# Separating surface and grain-boundary strengths in Ru lines

Dear colleague,

Fitting a surface strength $S$ and a grain-boundary strength $G$ to the same resistivities gives two estimates whose errors are negatively correlated. The correlation follows from the line dimensions and grain sizes alone, so you can calculate it for your two anneals before measuring a single resistance.

## Premises

Let reading $i$ be the resistivity $\rho_i$ of a line of width $w_i$, height $h_i$ and mean grain size $D_i$. Define

$$x_i=\frac1{w_i}+\frac1{h_i},\qquad y_i=\frac1{D_i},\qquad d_i=\rho_i-\rho_0 .$$

I assume the following.

1. The resistivity obeys $d_i=Sx_i+Gy_i+e_i$, with the same constants $S$ and $G$ for all lines and both anneals. Both constants have the unit of resistivity times length.
2. The value of $\rho_0$ is known and common to all lines, and $x_i$ and $y_i$ are known without error.
3. The errors $e_i$ have mean zero and the same variance $\sigma^2$, and are mutually uncorrelated.
4. The ratio $y_i/x_i$ is not the same for all readings.

All sums below run over the readings. I abbreviate

$$A=\sum x_i^2,\qquad B=\sum x_iy_i,\qquad C=\sum y_i^2,\qquad \Delta=AC-B^2 .$$

Premise 4 makes $\Delta$ positive. To see this, expand the square in

$$\sum_{i<j}(x_iy_j-x_jy_i)^2=\frac{1}{2}\sum_{i,j}(x_iy_j-x_jy_i)^2=\frac{1}{2}(AC-2B^2+CA)=\Delta .$$

The left side vanishes only if all the ratios $y_i/x_i$ agree. Two anneals that give different grain sizes $D_A$ and $D_B$ at one width contribute the positive term $x^2(1/D_A-1/D_B)^2$, so they satisfy premise 4 by themselves.

## The estimates

Least squares minimises $Q=\sum(d_i-Sx_i-Gy_i)^2$ over $S$ and $G$. Setting both derivatives to zero gives

$$A\hat S+B\hat G=\sum x_id_i,\qquad B\hat S+C\hat G=\sum y_id_i .$$

The matrix of second derivatives of $Q$ is twice the matrix with diagonal elements $A$ and $C$, off-diagonal elements $B$ and determinant $\Delta$. Since $A>0$ and $\Delta>0$, it is positive definite and the solution is the unique minimum. Elimination gives

$$\hat S=\frac1\Delta\sum(Cx_i-By_i)d_i,\qquad \hat G=\frac1\Delta\sum(Ay_i-Bx_i)d_i .$$

Now insert $d_i=Sx_i+Gy_i+e_i$. In $\hat S$, the coefficient of $S$ is $(CA-B^2)/\Delta=1$ and that of $G$ is $(CB-BC)/\Delta=0$. The same calculation for $\hat G$ gives zero and one. Hence

$$\hat S-S=\frac1\Delta\sum(Cx_i-By_i)e_i,\qquad \hat G-G=\frac1\Delta\sum(Ay_i-Bx_i)e_i .$$

Both estimates are unbiased, because the errors have mean zero.

## Variances and correlation

For uncorrelated errors of equal variance, the mean of $e_ie_j$ is $\sigma^2$ when $i=j$ and zero otherwise. Only the squared terms survive:

$$\operatorname{var}\hat S=\frac{\sigma^2}{\Delta^2}\left(AC^2-2CB^2+CB^2\right)=\frac{C\sigma^2}{\Delta},$$

$$\operatorname{var}\hat G=\frac{\sigma^2}{\Delta^2}\left(CA^2-2AB^2+AB^2\right)=\frac{A\sigma^2}{\Delta}.$$

The covariance uses the product of the two coefficients:

$$\operatorname{cov}(\hat S,\hat G)=\frac{\sigma^2}{\Delta^2}\left(ABC-ABC-ABC+B^3\right)=-\frac{B\sigma^2}{\Delta}.$$

Dividing by the two standard errors cancels $\sigma^2$ and $\Delta$:

$$\boxed{\;r\equiv\operatorname{corr}(\hat S,\hat G)=-\frac{\sum x_iy_i}{\sqrt{\sum x_i^2\,\sum y_i^2}}\;}$$

The sums are taken about zero, not about the means of $x$ and $y$, because $\rho_0$ is known and no intercept is fitted. Since every $x_i$ and $y_i$ is positive, $B>0$; with $\Delta>0$ this gives $-1<r<0$.

The sign can also be read from the first normal equation. For fixed data, raising the trial value of $G$ by $\delta$ lowers the best $S$ by $(B/A)\delta$: resistivity credited to the boundaries is taken away from the surfaces.

## What the correlation costs

The natural reference is a fit in which the other strength is known. With $G$ known, the estimate is

$$\tilde S=\frac1A\sum x_i(d_i-Gy_i)=S+\frac1A\sum x_ie_i,\qquad \operatorname{var}\tilde S=\frac{\sigma^2}{A}.$$

Exchanging the roles of $x$ and $y$ gives $\operatorname{var}\tilde G=\sigma^2/C$ for known $S$. Because $\Delta=AC(1-r^2)$, the joint fit has

$$\operatorname{var}\hat S=\frac{\sigma^2}{A}\,\frac1{1-r^2},\qquad \operatorname{var}\hat G=\frac{\sigma^2}{C}\,\frac1{1-r^2}.$$

Both variances are therefore inflated by the same factor, $1/(1-r^2)$.

## What a second anneal can do

Consider the special case in which grain size follows line size: $y=kx$ after anneal A and $y=qkx$ after anneal B, with $0<q<1$. Then $q=D_A/D_B$ at every width. Anneal A alone gives $\Delta=0$, and the strengths cannot be separated.

Now measure each width once after each anneal. Each anneal contributes half of $A$, which gives $B=\frac{k}{2}(1+q)A$ and $C=\frac{k^2}{2}(1+q^2)A$, so

$$r=-\frac{1+q}{\sqrt{2(1+q^2)}},\qquad \frac1{1-r^2}=\frac{2(1+q^2)}{(1-q)^2}.$$

The range of widths has dropped out; the contrast between anneals sets the inflation. Doubling every grain size, $q=1/2$, gives a factor of 10. As $q$ decreases, the numerator falls and the denominator grows, so the factor falls; it tends to 2 as $q\to0$.

The grain-size ratio $q=D_A/D_B$ is varied in the plot, which shows the inflation factor $1/(1-r^2)$ on a logarithmic scale for one reading per width after each anneal, with $q$ the same at every width. The curve starts at its lower limit of 2 and climbs ever more steeply as $q$ approaches 1, where the two anneals no longer differ.

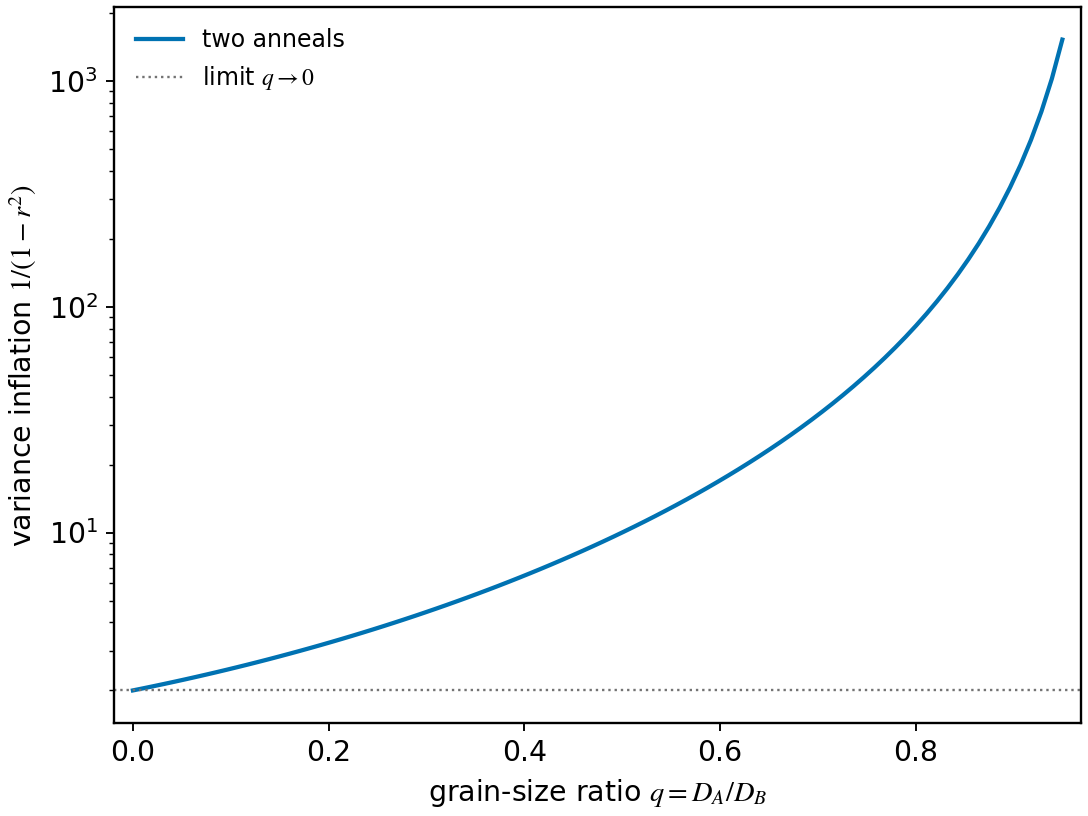

## Numerical illustration

Take a model set of lines arranged like your Ru experiment: four widths, a common height of 40 nm, and one reading per width after each anneal. The grain sizes in the table are assumed, so the results belong to this model and are not measured properties of Ru.

| $w$ (nm) | $x$ (nm⁻¹) | assumed $D_A$ (nm) | assumed $D_B$ (nm) |
|---:|---:|---:|---:|
| 12 | 0.108 | 8 | 18 |
| 16 | 0.0875 | 10 | 22 |
| 24 | 0.0667 | 14 | 28 |
| 36 | 0.0528 | 19 | 34 |

The eight readings give

- $A=$ 0.05324 nm⁻²
- $B=$ 0.04376 nm⁻²
- $C=$ 0.04079 nm⁻²

The correlation is $r=$ −0.939, and both variances are inflated by a factor of 8.45.

For an assumed resistivity error $\sigma=$ 2 Ω nm, the standard errors are 25.2 Ω nm² for $S$ and 28.8 Ω nm² for $G$.

For comparison, spend the same eight readings on anneal A alone, measuring each line twice with independent errors. Now $r=$ −0.99896 and the inflation factor is 479. The sum $A$ is the same in both plans, so the standard errors of $S$ differ by the square root of the ratio of inflation factors. The single-anneal plan gives 190 Ω nm², which is 7.53 times the two-anneal value.

Report the covariance together with the two standard errors. The fitted excess resistivity $\hat Sx+\hat Gy$ of a line has variance

$$\frac{\sigma^2}{\Delta}\left(Cx^2-2Bxy+Ay^2\right).$$

For the narrowest line after anneal A, the two-anneal fit gives a standard error of 1.40 Ω nm. Dropping the covariance term would give 4.52 Ω nm. The negative correlation that blurs the separate strengths thus reduces the error of their combined effect.